# Subthreshold swing from gate length and scale length

The subthreshold swing is the gate-voltage change per decade of drain current. This guide derives it for an undoped fin with a gate on each side. Cover the text below each **Predict** prompt until you have an answer.

## Premises and conventions

The source ends at $x=0$ and the drain begins at $x=L$. The elementary charge is $q>0$, and $V_T=k_BT/q$. Voltages are measured from the source.

1. The fin has width $t$ and permittivity $\epsilon_s$. Its potential $\phi(x)$ is taken as uniform over the cross-section.
2. The body is undoped, and its mobile charge is neglected in the electrostatics.
3. Each side gate couples to the fin through a capacitance per area $C_{ox}$. No flux leaves through the top or bottom.
4. The flat-band voltage $V_{FB}$ is constant. The gate sets the potential $\phi_g=V_G-V_{FB}$.
5. The source and drain fix the end potentials. At zero drain bias, $\phi(0)=\phi(L)=V_b$, with $V_b$ independent of $V_G$.
6. The transistor is below threshold, so $\Delta=V_b-\phi_g>0$.
7. The conduction-band edge is $E_c(x)=E_0-q\phi(x)$, with $E_0$ constant. Electrons obey Boltzmann statistics.

Low drain bias means the linear conductance $G=dI/dV_D$ at $V_D=0$. The swing is therefore

$$S=\frac{dV_G}{d\log_{10}G}=\frac{\ln 10}{d\ln G/dV_G}.$$

## Step 1: the equation along the channel

Take a slice of the fin of length $dx$ and height $H$. It contains no charge in this model, so Gauss's law makes its total outward electric flux zero.

**Predict:** which faces contribute, and with what signs?

The longitudinal field is $-\phi'$. The two end faces together contribute $-\epsilon_s tH\phi''\,dx$. Each gated side contributes $C_{ox}(\phi-\phi_g)H\,dx$, because the outward flux is positive when the fin is at a higher potential than $\phi_g$. The sum is

$$-\epsilon_s t\,\phi''+2C_{ox}(\phi-\phi_g)=0.$$

Division by $\epsilon_s t$ gives

$$\phi''=\frac{\phi-\phi_g}{\lambda^2},\qquad \lambda^2=\frac{\epsilon_s t}{2C_{ox}}.$$

The length $\lambda$ is the scale length. The factor 2 in its denominator comes from the two gates.

## Step 2: the potential barrier

The difference $\phi-\phi_g$ obeys a linear equation whose solutions are hyperbolic functions of $x/\lambda$. Its value is $\Delta$ at both ends.

**Predict:** which hyperbolic function, centred where, respects this symmetry?

An even function about $x=L/2$ is needed, which selects the hyperbolic cosine. Matching the end values gives

$$\phi(x)=\phi_g+\Delta\,\frac{\cosh[(x-L/2)/\lambda]}{\cosh[L/(2\lambda)]}.$$

This solution is unique. The difference of two solutions with the same end values vanishes at $x=0$, so it has the form $A\sinh(x/\lambda)$. It also vanishes at $x=L$, which forces $A=0$.

Since $\Delta>0$, the potential is lowest at $x=L/2$. The electron energy is highest there, because an electron has charge $-q$. Define $s=L/(2\lambda)$. Then

$$\phi_{\min}=\phi_g+\frac{V_b-\phi_g}{\cosh s}.$$

**Predict:** if the gate voltage rises by a small amount, what fraction of that rise reaches the barrier top?

Both terms contain $\phi_g$, while $V_b$ stays fixed. With $d\phi_g/dV_G=1$,

$$\frac{d\phi_{\min}}{dV_G}=1-\frac{1}{\cosh s}.$$

The subtracted term is the hold of the source and drain on the barrier. The argument contains half the gate length because the barrier top lies $L/2$ from each end.

## Step 3: thermionic current

Let electrons cross the channel without scattering. Those above the barrier top are transmitted with probability one, and those below it with probability zero. Let $E_t=E_0-q\phi_{\min}$ be the energy of the barrier top and $\mu_S$ the source Fermi level. The drain Fermi level is $\mu_S-qV_D$.

Let $M(\xi)$ be the number of open transverse modes at energy $\xi$ above the top, with spin counted separately. A uniform potential over the cross-section shifts all mode thresholds together, so $M(\xi)$ does not depend on $V_G$. The Landauer formula with Boltzmann occupations gives

$$I=K\,e^{-(E_t-\mu_S)/(k_BT)}\left(1-e^{-V_D/V_T}\right),$$

$$K=\frac{2q}{h}\int_0^\infty M(\xi)e^{-\xi/(k_BT)}\,d\xi.$$

**Predict:** the drain bias also moves $E_t$. Does that motion enter the linear conductance?

It does not. In the derivative with respect to $V_D$, the term containing the motion of $E_t$ is multiplied by $1-e^{-V_D/V_T}$, which is zero at $V_D=0$. The remaining term is

$$G=\frac{K}{V_T}e^{-(E_t-\mu_S)/(k_BT)},$$

with $E_t$ evaluated at zero drain bias. The prefactor is independent of $V_G$, and $dE_t=-q\,d\phi_{\min}$. Hence

$$\frac{d\ln G}{dV_G}=\frac{1}{V_T}\frac{d\phi_{\min}}{dV_G}.$$

Substitution into the definition of the swing gives

$$\boxed{S_{th}=\frac{(k_BT/q)\ln 10}{1-1/\cosh[L/(2\lambda)]}}$$

This result contains no $V_G$, so the thermionic swing is constant throughout the range in which the premises hold.

## Step 4: the cost of a short gate

Let $S_0=V_T\ln10$ be the limit of $S_{th}$ as $L/\lambda\to\infty$.

**Predict:** how does the fractional excess of $S_{th}$ over $S_0$ fall with gate length?

Subtracting one from the ratio gives

$$\frac{S_{th}}{S_0}-1=\frac{1}{\cosh s-1}.$$

For large $s$, $\cosh s$ approaches $e^s/2$ in ratio. The excess therefore approaches $2e^{-L/(2\lambda)}$ in ratio. In this limit, lengthening the gate by $2\lambda$ divides the excess by $e$.

## Step 5: diffusive current

Now replace collision-free transport by drift and diffusion, with a mobility $\mu$ independent of $x$ and $V_G$. Let $F(x)$ be the electron quasi-Fermi energy, measured from the source Fermi level. The electron number per length is

$$n(x)=n_0\exp\left[\frac{F(x)+q\phi(x)}{k_BT}\right],$$

where $n_0$ is constant. Count current as positive from drain to source, so that $I=-\mu n\,dF/dx$. The end values are $F(0)=0$ and $F(L)=-qV_D$. Since $I$ is the same at every $x$,

$$qV_D=I\int_0^L\frac{dx}{\mu n(x)}.$$

The current is already of first order in $V_D$, so the integral can be evaluated at equilibrium, where $F=0$. This gives

$$G=\frac{q\mu n_0}{\int_0^L e^{-\phi(x)/V_T}\,dx}.$$

**Predict:** does the gate act on this conductance through the barrier top alone?

The integral contains the whole barrier, so its shape matters as well as its height. Define

$$u=\frac{x-L/2}{\lambda},\qquad a=\frac{\Delta}{V_T},\qquad h(u)=\frac{\partial\phi}{\partial V_G}=1-\frac{\cosh u}{\cosh s}.$$

Differentiating $\ln G$ gives

$$\frac{d\ln G}{dV_G}=\frac{\langle h\rangle}{V_T},\qquad
\langle h\rangle=\frac{\int_{-s}^{s}h(u)w(u)\,du}{\int_{-s}^{s}w(u)\,du},$$

$$w(u)=\exp\left[-a\,\frac{\cosh u-1}{\cosh s}\right].$$

Factors of $e^{-\phi/V_T}$ that do not depend on $u$ have cancelled between numerator and denominator. The diffusive swing is

$$S_{diff}=\frac{V_T\ln10}{\langle h\rangle}.$$

**Predict:** is it larger or smaller than $S_{th}$?

The function $h(u)$ has its maximum, $1-1/\cosh s$, at $u=0$ and is smaller everywhere else. Its average is below that maximum, so $S_{diff}>S_{th}$ at finite $a$.

The two swings meet when $a\to\infty$ at fixed $s$. To prove this, choose any $\delta$ with $0<\delta<s$. The integral of $w$ over $|u|>\delta$ is at most

$$2s\exp\left[-a\frac{\cosh\delta-1}{\cosh s}\right].$$

The integral over $|u|<\delta/2$ is at least

$$\delta\exp\left[-a\frac{\cosh(\delta/2)-1}{\cosh s}\right].$$

The ratio of the first bound to the second tends to zero, because $\cosh\delta>\cosh(\delta/2)$. All the weight thus gathers within $|u|\le\delta$, however small $\delta$ is. Therefore $\langle\cosh u\rangle\to1$ and

$$\langle h\rangle\to1-\frac{1}{\cosh s}.$$

The boxed formula thus gives the thermionic swing under the stated premises, and the diffusive swing in the limit of a high barrier measured in units of $k_BT$.

## Numerical illustration: a silicon fin at low temperature

Consider an undoped silicon fin at 77 K with $L/\lambda=$ 6. The permittivity of silicon enters through $\lambda$, so the given ratio suffices for the thermionic swing.

**Predict:** what argument belongs in the hyperbolic cosine?

It is half the ratio, $s=$ 3. The calculation then proceeds as follows:

- The long-gate swing is $S_0=$ 15.3 mV per decade.
- The source and drain hold is $1/\cosh s=$ 0.0993.
- The fraction of the gate-voltage change reaching the barrier top is 0.901.
- The thermionic swing is $S_{th}=$ 17.0 mV per decade, which exceeds $S_0$ by 11.0 percent.

The diffusive swing also needs a bias point. Take an assumed $\Delta=$ 0.15 V, which gives $a=$ 22.6. The barrier top then lies 135 meV above the band edge at the source end. Numerical integration gives $\langle h\rangle=$ 0.880 and $S_{diff}=$ 17.4 mV per decade. At this bias point of the model, the diffusive swing exceeds the thermionic one by 2.31 percent.

How does the swing depend on gate length for the two kinds of transport? The plot shows $S_{th}$ and $S_{diff}$ against $L/\lambda$ at 77 K, with $\Delta$ held at 0.15 V for the diffusive curve. Both fall towards $S_0$ as the gate lengthens, steeply at first and then slowly, and the diffusive swing stays above the thermionic one.

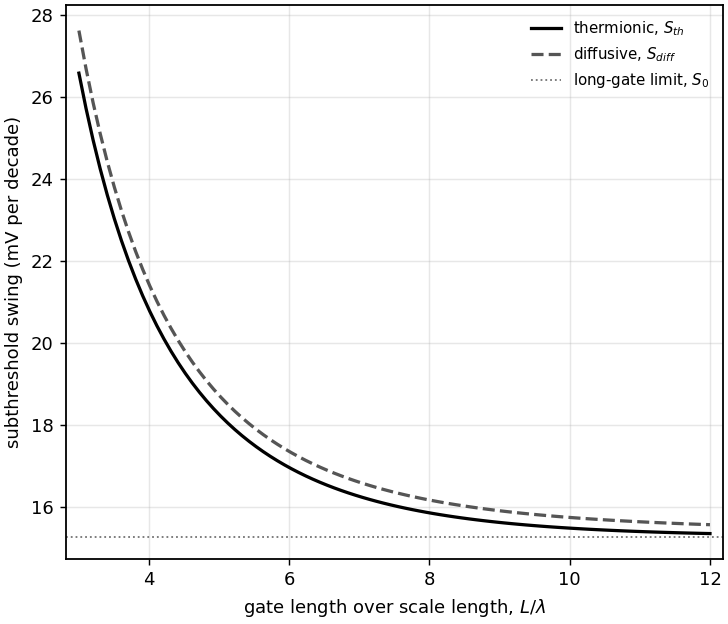

